# Why are there 1, 3 and 39 Hugenholtz energy diagrams, and what changes for an ROHF reference?

I am trying to list the Møller–Plesset energy diagrams without drawing them by trial and error. For a canonical Hartree–Fock reference I am supposed to find 1, 3 and 39 time-ordered Hugenholtz diagrams in second, third and fourth order, the last divided into 4 singles, 12 doubles, 16 triples and 7 quadruples. How can I derive these numbers and be sure that no diagram is missing or counted twice?

I also want to treat triplet CH₂, for a process-plasma model, starting from a restricted open-shell Hartree–Fock (ROHF) determinant. Which extra diagrams appear then, and what do they contribute in a small example?

## Answer

A time-ordered Hugenholtz diagram is fixed by the number of lines running from each vertex to each other vertex. These numbers form an integer matrix, so the diagrams can be counted by solving linear equations in nonnegative integers.

### 1. Premises

Take a finite orthonormal set of spin orbitals, a Hamiltonian with one-electron integrals $h_{pq}$ and antisymmetrized two-electron integrals $\langle pq\Vert rs\rangle$, and a reference determinant $|0\rangle$. The labels $i,j$ denote occupied orbitals, $a,b$ empty ones, and $p,q,r,s$ either kind. Braces denote normal order with respect to $|0\rangle$, the Fermi vacuum.

Apply Wick's theorem to the Hamiltonian. The fully contracted terms give the reference energy $E_{\rm ref}$, and the singly contracted two-electron terms join $h$ to form the Fock matrix $f_{pq}=h_{pq}+\sum_i\langle pi\Vert qi\rangle$. With $\varepsilon_p=f_{pp}$,

$$H=E_{\rm ref}+H_0+F+W,\qquad H_0=\sum_p\varepsilon_p\{\hat p^\dagger\hat p\},$$

$$F=\sum_{p\ne q}f_{pq}\{\hat p^\dagger\hat q\},\qquad W=\frac14\sum_{pqrs}\langle pq\Vert rs\rangle\{\hat p^\dagger\hat q^\dagger\hat s\hat r\}.$$

The derivation uses three premises:

1. The energy is expanded by Rayleigh–Schrödinger theory in $V=F+W$, with $H_0$ as the unperturbed operator.
2. Every $\varepsilon_a$ lies above every $\varepsilon_i$, so $|0\rangle$ is the nondegenerate ground state of $H_0$ at the given electron number.
3. In sections 2 to 5 the orbitals are canonical Hartree–Fock orbitals, so $f$ is diagonal and $F=0$.

Define the resolvent $R$ by $R|0\rangle=0$ and by letting it divide each excited determinant by $D=\sum\varepsilon_i-\sum\varepsilon_a$, summed over that determinant's holes and particles. Premise 2 makes $D$ negative. Write $\langle\cdots\rangle$ for the expectation value in $|0\rangle$. Normal order gives $E^{(1)}=\langle V\rangle=0$, and the next Rayleigh–Schrödinger energies reduce to

$$E^{(2)}=\langle VRV\rangle,\qquad E^{(3)}=\langle VRVRV\rangle,$$

$$E^{(4)}=\langle VRVRVRV\rangle-E^{(2)}\langle VR^{2}V\rangle. \tag{1}$$

### 2. From contractions to matrices

In $\langle W(RW)^{n-1}\rangle$, number the factors $W$ from right to left as vertices $1,\dots,n$, and call this the time order. For fixed orbital labels each $R$ acts on a single determinant or on zero, so it can be replaced by a number. What remains is the expectation value of a product of normal-ordered strings. By Wick's theorem it is the sum of all full contractions in which no pair lies within one string.

The nonzero contractions are

$$\langle\hat a\,\hat b^\dagger\rangle=\delta_{ab},\qquad\langle\hat i^\dagger\hat j\rangle=\delta_{ij}.$$

Each joins a creator to an annihilator. Represent it by a line directed from the vertex holding the creator to the vertex holding the annihilator. For an empty orbital the creator stands on the right, so a particle line runs forward in time. For an occupied orbital the creator stands on the left, so a hole line runs backward.

Let $A_{kl}$ be the number of lines from vertex $k$ to vertex $l$. Entries above the diagonal then count particle lines, and entries below it count hole lines. No vertex is contracted with itself, and each has two creators and two annihilators, so

$$A_{kl}\in\{0,1,2\},\qquad A_{kk}=0,\qquad\sum_lA_{kl}=\sum_lA_{lk}=2. \tag{2}$$

Exchanging the two creators of a vertex changes the sign of both the normal-ordered string and the antisymmetrized integral, and the same holds for the two annihilators. Contraction patterns related by such exchanges therefore have equal values after the orbital sums. A Hugenholtz diagram is defined as one such class of patterns. The exchanges do not alter which vertices a line joins, so each diagram has one matrix $A$.

Conversely, take any matrix obeying (2) and give its lines temporary names. At each vertex there are two ways to attach the outgoing lines to the creators and two ways to attach the incoming lines to the annihilators. These $4^n$ attachments produce every pattern with the given matrix, and all of them are related by the exchanges just described. Each matrix thus belongs to one diagram, and the correspondence is one to one.

Permuting the names of parallel lines reproduces the same pattern, so the diagram contains $4^n/\prod_{kl}A_{kl}!$ distinct patterns. Multiplying by the factor $1/4$ from each vertex gives its weight,

$$w(A)=\frac{1}{\prod_{kl}A_{kl}!}. \tag{3}$$

The vertex numbers are times, so two different matrices count as different diagrams even if a renumbering or a transposition relates them. The count concerns formal terms, whether or not particular integrals make one of them vanish.

### 3. Excitation levels and connectedness

Cut the diagram between vertices $\tau$ and $\tau+1$. The first $\tau$ rows of $A$ sum to $2\tau$, and they count the lines internal to the first $\tau$ vertices plus the particle lines crossing the cut. The first $\tau$ columns also sum to $2\tau$, and they count the same internal lines plus the hole lines crossing the cut. Equal numbers of particle and hole lines therefore cross, namely

$$m_\tau=2\tau-\sum_{k,l\le\tau}A_{kl}. \tag{4}$$

This is the excitation level at the cut, with $m_\tau=1,2,3,4$ called singles, doubles, triples and quadruples.

Each creator raises the eigenvalue of $H_0$ by its orbital energy, and each annihilator lowers it by its orbital energy. The two ends of an internal line cancel, so the resolvent at the cut supplies the denominator

$$D_\tau=\sum_{\text{holes crossing}}\varepsilon_i-\sum_{\text{particles crossing}}\varepsilon_a .$$

If no line crosses, the intermediate state is $|0\rangle$ and $R$ removes the term.

Call $A$ connected if its vertices cannot be divided into two nonempty groups with no line between them. Under premises 1 and 2, with each line summed independently over its occupied or empty orbitals, Goldstone's linked-diagram theorem states that $E^{(n)}$ is the sum of the connected diagrams. A connected diagram has a line across every cut, so $R$ removes none of them. Hence:

> The $n$th-order time-ordered Hugenholtz energy diagrams for a canonical Hartree–Fock reference correspond one to one to the connected $n\times n$ nonnegative integer matrices with zero diagonal and all row and column sums equal to 2.

The zero diagonal forces each connected component to contain at least two vertices. For $n=2$ and $n=3$, every solution of (2) is therefore connected.

### 4. Second and third order

For $n=2$, the row sums force $A_{12}=A_{21}=2$, which is **one diagram**. It has two particle lines, two hole lines and, by (3), the weight $1/4$. Its two vertices are complex conjugates of each other, so its value is

$$E^{(2)}_{\rm D}=\frac14\sum_{ijab}\frac{|\langle ab\Vert ij\rangle|^2}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}. \tag{5}$$

For $n=3$, put $A_{12}=z$. Row 1 gives $A_{13}=2-z$, and column 2 gives $A_{32}=2-z$. Row 3 then gives $A_{31}=z$, column 1 gives $A_{21}=2-z$, and row 2 gives $A_{23}=z$. Column 3 sums to 2 for any $z$, so

$$A=\begin{pmatrix}0&z&2-z\\2-z&0&z\\z&2-z&0\end{pmatrix},\qquad z=0,1,2.$$

These are **three diagrams**. For $z=2$ the middle vertex touches four particle lines (the particle ladder, weight $1/8$). For $z=0$ it touches four hole lines (the hole ladder, weight $1/8$). For $z=1$ it touches two of each (the ring, weight 1).

### 5. Fourth order

By (2) and (4), the first and last cuts have $m_1=m_3=2$. Classify the diagrams by the middle level $m=m_2$, and divide the matrix at that cut:

$$A=\begin{pmatrix}B&U\\L&C\end{pmatrix},\qquad B=\begin{pmatrix}0&2-\rho_1\\2-\rho_2&0\end{pmatrix},\qquad C=\begin{pmatrix}0&2-\sigma_2\\2-\sigma_1&0\end{pmatrix}.$$

Each of $\rho_1,\rho_2,\sigma_1,\sigma_2$ is 0, 1 or 2. Conditions (2) require $U$ to have row sums $(\rho_1,\rho_2)$ and column sums $(\sigma_1,\sigma_2)$. They require $L$ to have row sums $(\sigma_2,\sigma_1)$ and column sums $(\rho_2,\rho_1)$. The entries of $U$ count the particle lines crossing the middle cut, so

$$m=\rho_1+\rho_2=\sigma_1+\sigma_2.$$

**Counting the off-diagonal blocks.** One entry $u$ fixes the whole block $U$:

$$U=\begin{pmatrix}u&\rho_1-u\\\sigma_1-u&\rho_2-\sigma_1+u\end{pmatrix}.$$

Its entries are nonnegative when $\max(0,\sigma_1-\rho_2)\le u\le\min(\rho_1,\sigma_1)$. The length of this interval is the smallest difference between one of the two upper bounds and one of the two lower bounds. The four differences are $\rho_1$, $\sigma_1$, $\rho_1+\rho_2-\sigma_1=\sigma_2$ and $\rho_2$. There are thus $1+\min(\rho_1,\rho_2,\sigma_1,\sigma_2)$ choices of $U$.

The block $L$ has the same four sums in another order and is chosen independently, so it contributes the same factor. The number of matrices at level $m$ is

$$N_m=\sum_{\rho_1+\rho_2=m}\;\sum_{\sigma_1+\sigma_2=m}\bigl[1+\min(\rho_1,\rho_2,\sigma_1,\sigma_2)\bigr]^2. \tag{6}$$

| $m$ | Allowed pairs for $\rho$ and for $\sigma$ | Terms of (6) | $N_m$ |
|---|---|---|---|
| 0 | (0,0) | $1\cdot1^2$ | 1 |
| 1 | (0,1), (1,0) | $4\cdot1^2$ | 4 |
| 2 | (0,2), (1,1), (2,0) | $8\cdot1^2+1\cdot2^2$ | 12 |
| 3 | (1,2), (2,1) | $4\cdot2^2$ | 16 |
| 4 | (2,2) | $1\cdot3^2$ | 9 |

The table contains 42 matrices in all.

**Removing the disconnected matrices.** A disconnected matrix on four vertices consists of two components of two vertices each, and each component is the second-order diagram. There are three ways to pair the vertices. The pairing $(12)(34)$ has $m=0$ and is removed by $R$. The pairings $(13)(24)$ and $(14)(23)$ have $B=C=0$, and hence $m=4$.

These last two cancel the subtracted term in (1). To show it, let $\mu$ and $\nu$ each stand for a label set $ijab$, with numerator $M_\mu=\frac14|\langle ab\Vert ij\rangle|^2$ and denominator $D_\mu$ as in (5). Let vertex 1 create $\mu$ and vertex 2 create $\nu$. Each vertex contains an even number of fermion operators, so interleaving the two components introduces no sign, and the numerator is $M_\mu M_\nu$.

The first two cuts give $D_\mu$ and $D_\mu+D_\nu$ in both pairings. The third gives $D_\nu$ for $(13)(24)$ and $D_\mu$ for $(14)(23)$. Their sum is

$$\sum_{\mu\nu}\frac{M_\mu M_\nu}{D_\mu(D_\mu+D_\nu)}\left(\frac1{D_\nu}+\frac1{D_\mu}\right)=\sum_\mu\frac{M_\mu}{D_\mu^2}\sum_\nu\frac{M_\nu}{D_\nu}=\langle VR^{2}V\rangle E^{(2)},$$

which is the quantity subtracted in (1).

Deleting one matrix at $m=0$ and two at $m=4$ leaves **4 singles, 12 doubles, 16 triples and 7 quadruples, or 39 diagrams**.

### 6. The extra vertices of an ROHF reference

Now drop premise 3. Take real spatial orbitals, with $c$ doubly occupied, $o$ occupied by one $\alpha$ electron, and $v$ empty. Write $(pq|rs)$ for the Coulomb integral between the spatial products $pq$ and $rs$. The two spins see the same Coulomb field, and their Fock matrices differ by the exchange with the open shells:

$$f^\beta_{pq}-f^\alpha_{pq}=X_{pq},\qquad X_{pq}=\sum_o(po|oq).$$

The first-order energy change on mixing an occupied with an empty spin orbital is proportional to their Fock element. A $c$–$o$ rotation changes the occupied space for $\beta$ spin, an $o$–$v$ rotation changes it for $\alpha$ spin, and a $c$–$v$ rotation changes it for both. The ROHF stationarity conditions are therefore

$$f^\beta_{co}=0,\qquad f^\alpha_{ov}=0,\qquad f^\alpha_{cv}+f^\beta_{cv}=0.$$

Combining the last condition with the difference of the Fock matrices gives

$$f^\beta_{cv}=-f^\alpha_{cv}=\tfrac12X_{cv}. \tag{7}$$

Whenever $X_{cv}\ne0$, the operator $F$ is nonzero and supplies vertices with one creator and one annihilator. The arguments of sections 2 and 3 carry over with (2) replaced by

$$A_{kk}=0,\qquad\sum_lA_{kl}=\sum_lA_{lk}=d_k,$$

where $d_k=1$ for an $F$ vertex and $d_k=2$ for a $W$ vertex. In (4), $2\tau$ becomes $d_1+\dots+d_\tau$.

**Second order.** Here $A_{12}$ is both the sum of row 1 and the sum of column 2, so $d_1=d_2$. The choice $d_1=d_2=1$ adds one diagram to (5):

$$E^{(2)}_{\rm S}=\sum_{ia}\frac{|f_{ai}|^2}{\varepsilon_i-\varepsilon_a}. \tag{8}$$

**Third order.** Sort the matrices by the number of $F$ vertices.

- **None.** These are the 3 diagrams of section 4.
- **One.** If both lines of $F$ were attached to the same $W$, that vertex would receive one line from $F$ and two from the other $W$, which exceeds its column sum. So $F$ receives a line from one $W$ and sends a line to the other, and the sums then fix the remaining entries. Two directions and three time positions give 6 diagrams.
- **Two.** The $W$ vertex must send one line to each $F$ and receive one from each. Its three time positions give 3 diagrams.
- **Three.** The matrix is a permutation matrix with zero diagonal, hence one of the two three-cycles. This gives 2 diagrams.

The third-order total is 14 diagrams.

Choose semicanonical orbitals by diagonalizing, for each spin, the occupied block and the empty block of $f$. These rotations change $|0\rangle$ by at most a phase, and they leave $F$ with occupied–empty elements alone. An $F$ vertex joined to one earlier and one later vertex carries two particle lines or two hole lines, so it now vanishes.

In third order this removes the two diagrams with $(d_1,d_2,d_3)=(2,1,2)$ and the two with $(1,1,1)$. There remain 3, 4 and 3 diagrams with zero, one and two $F$ vertices, or 10 in all.

### 7. Numerical illustration: a four-orbital model of triplet CH₂

Represent the triplet by four electrons in one closed orbital $c$, two open orbitals $o=x,y$ and one empty orbital $v$. All parameters below are assumed round values, so the results belong to this model and are not predictions for the molecule.

- Every Coulomb integral $(pp|qq)$, including $p=q$, equals $J$ = 8 eV.
- Every exchange integral $(pq|pq)$ with $p\ne q$ equals $K$ = 2 eV.
- The integrals $(cx|xv)$ and $(cy|yv)$ equal $g$ = 1.5 eV.
- All two-electron integrals not related to these by index symmetry are zero.
- The $h_{pq}$ are chosen so that $\frac12(f^\alpha+f^\beta)=\mathrm{diag}(-\Delta/2,0,0,\Delta/2)$ in the order $c,x,y,v$, with $\Delta$ = 24 eV.

The nonzero elements of $X$ are given by $\tfrac12X_{cc}=\tfrac12X_{vv}=K$, $X_{oo}=J+K$ and $\tfrac12X_{cv}=\tfrac12X_{vc}=g$. The orbitals thus satisfy the ROHF conditions and are already semicanonical, and (7) gives $f^\beta_{cv}=-f^\alpha_{cv}=g$. With the upper sign for $\alpha$ spin, the orbital energies are

$$\varepsilon_c=-\tfrac12\Delta\mp K,\qquad\varepsilon_o=\mp\tfrac12(J+K),\qquad\varepsilon_v=\tfrac12\Delta\mp K,$$

and they satisfy premise 2 at the assumed values.

Each nonzero integral contains $x$ an even number of times, and likewise $y$, so both orbitals stay singly occupied. At spin projection $M_S=1$ this leaves six determinants: $|0\rangle$ and

$$|\alpha\rangle=\hat v_\alpha^\dagger\hat c_\alpha|0\rangle,\qquad|\beta\rangle=\hat v_\beta^\dagger\hat c_\beta|0\rangle,\qquad|\alpha\beta\rangle=\hat v_\alpha^\dagger\hat c_\alpha\hat v_\beta^\dagger\hat c_\beta|0\rangle,$$

$$|o\rangle=\hat v_\alpha^\dagger\hat o_\alpha\hat o_\beta^\dagger\hat c_\beta|0\rangle,\qquad o=x,y.$$

In the order $0,\alpha,\beta,\alpha\beta,x,y$, the orbital energies give

$$H_0=\mathrm{diag}(0,\Delta,\Delta,2\Delta,\Delta',\Delta'),\qquad\Delta'=\Delta+J-K.$$

The nonzero elements of $F$, apart from their transposes, are

$$\langle\alpha|F|0\rangle=\langle\alpha\beta|F|\beta\rangle=-g,\qquad\langle\beta|F|0\rangle=\langle\alpha\beta|F|\alpha\rangle=g.$$

The Slater–Condon rules give

$$W=\begin{pmatrix}0&0&0&K&g&g\\0&K-J&K&0&-K&-K\\0&K&K-J&0&K&K\\K&0&0&2(K-J)&-g&-g\\g&-K&K&-g&2(K-J)&-K\\g&-K&K&-g&-K&2(K-J)\end{pmatrix}.$$

A diagonal element is the sum of the particle–particle and hole–hole interactions minus the particle–hole interactions, each being $J-K$ for equal spins and $J$ for opposite spins. Each nonzero off-diagonal element is a single integral, such as $\langle x|W|0\rangle=(vx|xc)=g$ or $\langle x|W|\alpha\rangle=-(cx|xc)=-K$. The minus sign follows from $\hat c_\alpha^\dagger\hat x_\alpha\hat v_\alpha^\dagger\hat c_\alpha|0\rangle=-\hat v_\alpha^\dagger\hat x_\alpha|0\rangle$.

Each of the three double excitations occurs four times in (5), which cancels the weight $1/4$. The two second-order diagrams, (5) and (8), are then

$$E^{(2)}_{\rm D}=-\frac{K^2}{2\Delta}-2\frac{g^2}{\Delta'},\qquad E^{(2)}_{\rm S}=-2\frac{g^2}{\Delta}.$$

The third-order energy is the expectation value of $V$ in the first-order vector

$$RV|0\rangle=t_s\bigl(|\alpha\rangle-|\beta\rangle\bigr)+t_d|\alpha\beta\rangle+t_o\bigl(|x\rangle+|y\rangle\bigr),$$

$$t_s=\frac g\Delta,\qquad t_d=-\frac K{2\Delta},\qquad t_o=-\frac g{\Delta'}.$$

The amplitude $t_s$ contains one $F$ vertex, while $t_d$ and $t_o$ each contain one $W$ vertex. Multiplying out, with a subscript for the number of $F$ vertices, gives

$$E^{(3)}_0=2(K-J)(t_d^2+2t_o^2)-2t_o^{2}K-4g\,t_dt_o,$$

$$E^{(3)}_1=-8K\,t_st_o,\qquad E^{(3)}_2=-2t_s^{2}J+4g\,t_st_d.$$

No term with three $F$ vertices appears, in agreement with section 6.

| Order | $F$ vertices | Diagrams | Contribution (meV) |
|---|---|---|---|
| 2 | 0 | 1 | -233.3 |
| 2 | 2 | 1 | -187.5 |
| 3 | 0 | 3 | -103.3 |
| 3 | 1 | 4 | 50.0 |
| 3 | 2 | 3 | -78.1 |

The correlation energy of the model is -420.8 meV through second order and -552.3 meV through third order. The third-order sum is the closer of the two to the lowest eigenvalue of the $6\times6$ matrix $H_0+F+W$, which is -601.1 meV.

The four diagrams with all row and column sums equal to 2 give -336.7 meV. The eight diagrams with one-body vertices supply the remaining -215.6 meV, which is 39.0 % of the model's correlation energy through third order.

The division into diagrams with and without one-body vertices is controlled by the Fock element $g$ of (7), so the figure plots the correlation energy against $g$ at fixed $J$ = 8 eV, $K$ = 2 eV and $\Delta$ = 24 eV. At $g=0$ the operator $F$ vanishes and the four diagrams built from $W$ alone give the whole energy through third order, but the eight diagrams they omit grow as $g^2$. With these included, the third-order sum stays closer to the lowest eigenvalue than the second-order sum over the whole range shown.

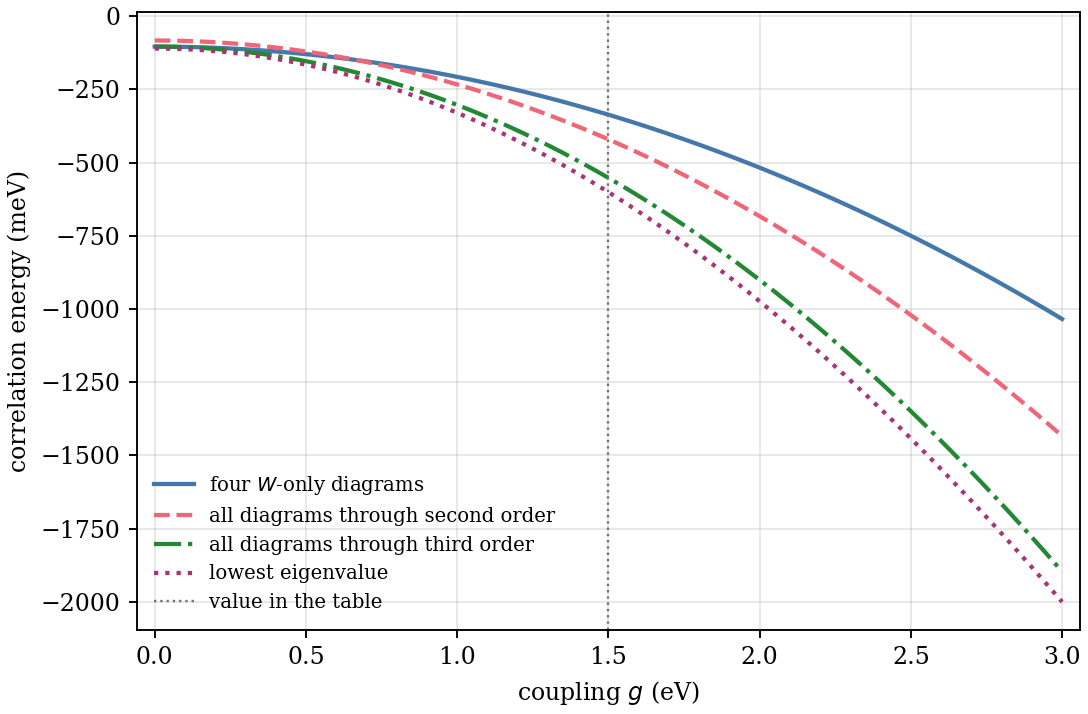

